# Work function from the width of an ultraviolet photoemission spectrum

## Result

A conducting sample is held at the voltage $-U$ relative to the analyser, with $U>0$, and emits electrons under photons of energy $h\nu$. Its work function is

$$\varphi=h\nu-(K_F-K_c),\qquad eU>\varphi_A-\varphi .$$

Here $K_F$ is the kinetic energy at the Fermi edge and $K_c$ that at the low-energy cutoff. Both are read on the kinetic energy scale of the analyser, at the same bias. The work function of the analyser is $\varphi_A$, and $e>0$ is the elementary charge. The inequality says that the bias lifts the vacuum level of the sample above that of the analyser. Neither $U$ nor $\varphi_A$ enters the value of $\varphi$.

## Problem

A p-type GaAs photocathode, caesiated to a low work function, is studied at 300 K with monochromatic photons of energy $h\nu$ = 21.22 eV. A metal clip touches the GaAs and shares its Fermi level. The Fermi edge is read on the clip, and the cutoff on the caesiated surface. Two runs give these kinetic energies:

| Quantity | Run A | Run B |
|---|---|---|
| Bias magnitude $U$ | 5.00 V | 9.00 V |
| Half height of the clip's Fermi edge, $K_F$ | 21.82 eV | 25.83 eV |
| Baseline intercept of the steepest tangent to the cutoff, $K_t$ | 1.75 eV | 5.75 eV |

Further data:

- The energy response of the analyser is a Gaussian with a full width at half maximum $w$ = 0.10 eV.
- In run A the valence band edge of the GaAs surface lies at $K_V$ = 21.32 eV, from a fit that includes the response.
- Each reading of $K_F$ and $K_t$ has an independent standard uncertainty $u$ = 0.02 eV. The values of $h\nu$ and $w$ are taken without uncertainty.
- The band gap of GaAs is $E_g$ = 1.42 eV at 300 K (compiled value, Wing 2021).
- In the bulk of the model cathode the Fermi level lies an assumed $\delta$ = 0.05 eV above the valence band edge.

Find:

1. the work function and its standard uncertainty;
2. the work function that the same reading procedure would report without bias;
3. the position of the vacuum level relative to the conduction band edge, at the surface and in the bulk.

## Answers

1. $\varphi$ = 1.20 eV, with a standard uncertainty of 0.03 eV.
2. Without bias the width would report 4.40 eV, which is the work function of the analyser.
3. The vacuum level lies 0.28 eV above the conduction band edge at the surface and 0.17 eV below that of the bulk. The effective electron affinity of the model cathode is therefore negative.

## Solution

### Premises

The surface has one work function over the analysed spot. The potential energy of an electron between sample and analyser has no maximum above the two vacuum levels. Electrons are collected along the surface normal and lose no energy on the way. Light and emission current shift neither the Fermi level of the GaAs against that of the clip nor the bands at the surface. Inelastic scattering supplies electrons at the surface down to the vacuum level; step 5 checks this against the band edges.

### Step 1: where the two edges lie

Measure the total energy $E$ of an electron from the Fermi level of the analyser. The negative bias raises the Fermi level of the sample to $eU$, so the vacuum level just outside the sample is at $eU+\varphi$. The vacuum level of the analyser is at $\varphi_A$.

An electron that leaves the sample with kinetic energy $T_s\ge 0$ has $E=eU+\varphi+T_s$. Since $E$ is conserved in the static field, its kinetic energy at the analyser is

$$K=E-\varphi_A=T_s+eU+\varphi-\varphi_A .$$

The slowest emitted electrons have $T_s=0$. They arrive at

$$K_c=eU+\varphi-\varphi_A ,$$

and they enter the analyser if $K_c>0$. This is the inequality stated with the result.

An electron excited from the Fermi level without energy loss has $E=eU+h\nu$, hence

$$K_F=eU+h\nu-\varphi_A .$$

The work function of the emitting metal is absent from this expression. The clip therefore supplies the Fermi edge for the GaAs, although the two surfaces have work functions of their own. Subtraction gives

$$K_F-K_c=h\nu-\varphi ,$$

which is the stated result. $\blacksquare$

### Step 2: from the readings to the edges

**Fermi edge.** Take the density of states and the emission probability of the clip as constant near its Fermi level. The spectrum is then the Fermi function $f$ convolved with the Gaussian response. About the Fermi level, $f-\tfrac12$ is odd and the Gaussian is even, so their product integrates to zero. The broadened edge has half its height at $K_F$, and this reading needs no correction.

**Cutoff.** Model the unbroadened cutoff as a step of height $S_0$ at $K_c$. With the standard deviation $\sigma$ of the response, the recorded edge is

$$S(K)=\frac{S_0}{2}\left[1+\operatorname{erf}\!\left(\frac{K-K_c}{\sqrt2\,\sigma}\right)\right].$$

Its slope is a Gaussian centred on $K_c$. The steepest tangent therefore touches the curve at $K_c$, where

$$S(K_c)=\frac{S_0}{2},\qquad S'(K_c)=\frac{S_0}{\sigma\sqrt{2\pi}} .$$

The tangent reaches the baseline at

$$K_t=K_c-\frac{S(K_c)}{S'(K_c)}=K_c-\sigma\sqrt{\frac{\pi}{2}} .$$

A Gaussian falls to half its maximum at $\pm\sigma\sqrt{2\ln2}$ from its centre, so $w=2\sigma\sqrt{2\ln 2}$. The working formula becomes

$$\varphi=h\nu-K_F+K_t+\sigma\sqrt{\frac{\pi}{2}},\qquad \sigma=\frac{w}{2\sqrt{2\ln2}} .$$

### Step 3: the work function

The standard deviation of the response is

$\sigma$ = 0.10 eV / $(2\sqrt{2\ln2})$ = 0.0425 eV,

and the correction to the intercept is

$\sigma\sqrt{\pi/2}$ = 0.0532 eV.

For run A this places the cutoff at

$K_c$ = 1.75 eV + 0.0532 eV = 1.803 eV.

The work function follows:

$\varphi$ = 21.22 eV − (21.82 eV − 1.803 eV) = 1.203 eV.

If the intercept $K_t$ were used in place of $K_c$, the result would be too low by 0.053 eV.

The two readings enter with coefficients of magnitude 1. With independent errors the standard uncertainty is

$u_\varphi=\sqrt{u^2+u^2}=\sqrt2\,u$ = 0.028 eV.

For run B the cutoff is at 5.803 eV, and

$\varphi$ = 21.22 eV − (25.83 eV − 5.803 eV) = 1.193 eV.

The two values differ by 0.010 eV. This is less than the standard uncertainty of their difference, $\sqrt2\,u_\varphi$ = 0.040 eV. The runs thus agree, as the cancellation of the bias requires.

### Step 4: the bias condition and the spectrum without bias

The Fermi edge of run A also yields the work function of the analyser:

$\varphi_A=h\nu+eU-K_F$ = 21.22 eV + 5.00 eV − 21.82 eV = 4.40 eV.

To clear the vacuum level of the analyser, the bias must exceed

$(\varphi_A-\varphi)/e$ = 3.20 V.

The applied 5.00 V of run A and 9.00 V of run B both satisfy this.

Without bias the slowest electrons from the sample would need $K=\varphi-\varphi_A$, which is negative here. They are turned back, and the lowest kinetic energy recorded is $K=0$. The Fermi edge would lie at

$K_F=h\nu-\varphi_A$ = 16.82 eV.

The width formula would then return

$$h\nu-(K_F-0)=\varphi_A ,$$

that is, 4.40 eV. For any $U\ge0$ the same argument gives the apparent work function

$$\varphi_{\rm app}=\max(\varphi,\ \varphi_A-eU).$$

It equals $\varphi$ once $eU\ge\varphi_A-\varphi$. The strict inequality in the result also keeps the sample cutoff apart from the zero of the analyser scale.

The apparent work function falls linearly from $\varphi_A$ as the bias grows, then stays level at $\varphi$ beyond 3.20 V. The figure shows $\varphi_{\rm app}$ against $U$, with $\varphi$ = 1.20 eV and $\varphi_A$ = 4.40 eV held fixed at their values from run A. The points mark the work functions obtained from the two runs, both of which lie on the level part.

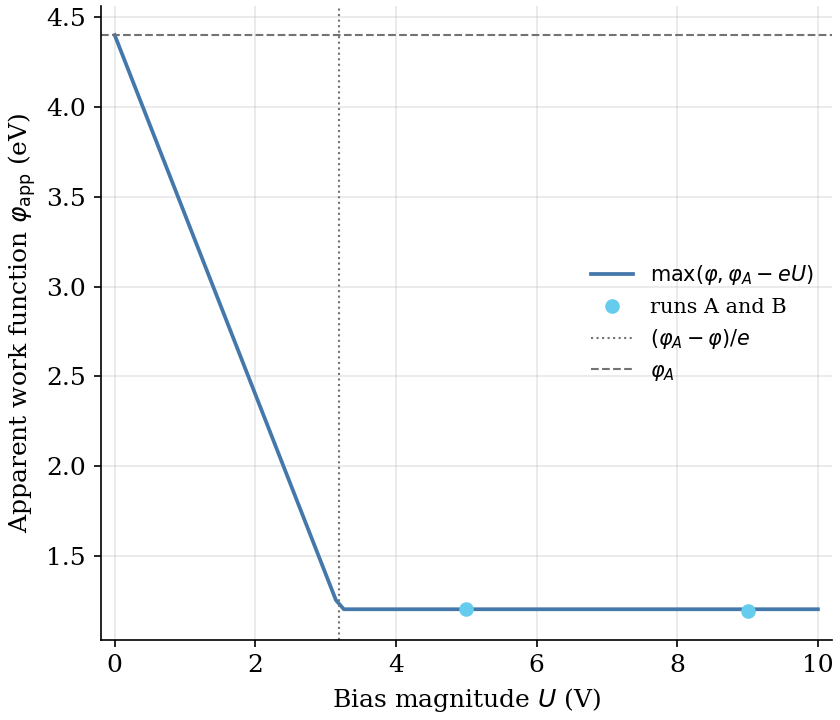

### Step 5: vacuum level and band edges

Assume that the bands are flat over the depth from which the valence electrons escape, and that the gap there equals the bulk gap. An electron from the valence band edge arrives below the Fermi edge by its binding energy. The valence band edge at the surface thus lies below the Fermi level by

$\Delta_s=K_F-K_V$ = 21.82 eV − 21.32 eV = 0.50 eV.

The conduction band edge at the surface is above the Fermi level by

$E_g-\Delta_s$ = 1.42 eV − 0.50 eV = 0.92 eV.

This result checks the premise about the slow electrons. If they reach the surface in conduction band states, the lowest energy at which they emerge is the higher of the vacuum level and the conduction band edge at the surface. The measured cutoff corresponds to 1.20 eV above the Fermi level, which is higher than that band edge. The cutoff therefore marks the vacuum level. The electron affinity at the surface is

$\chi_s=\varphi-(E_g-\Delta_s)$ = 1.203 eV − 0.920 eV = 0.283 eV.

In the bulk of the model cathode the conduction band edge is above the Fermi level by

$E_g-\delta$ = 1.42 eV − 0.05 eV = 1.37 eV.

The effective affinity refers the vacuum level to this bulk edge:

$\chi_{\rm eff}=\varphi-(E_g-\delta)$ = 1.203 eV − 1.370 eV = -0.167 eV.

With $E_g$ and $\delta$ held at their stated values, the magnitude of $\chi_{\rm eff}$ exceeds $3u_\varphi$, so its negative sign is resolved by the readings.

The two affinities differ by the downward bending of the bands towards the surface:

$$\chi_s-\chi_{\rm eff}=\Delta_s-\delta ,$$

which is 0.45 eV. An electron at the bulk conduction band edge that crosses the bending region without energy loss therefore arrives at the surface above the vacuum level, by 0.17 eV.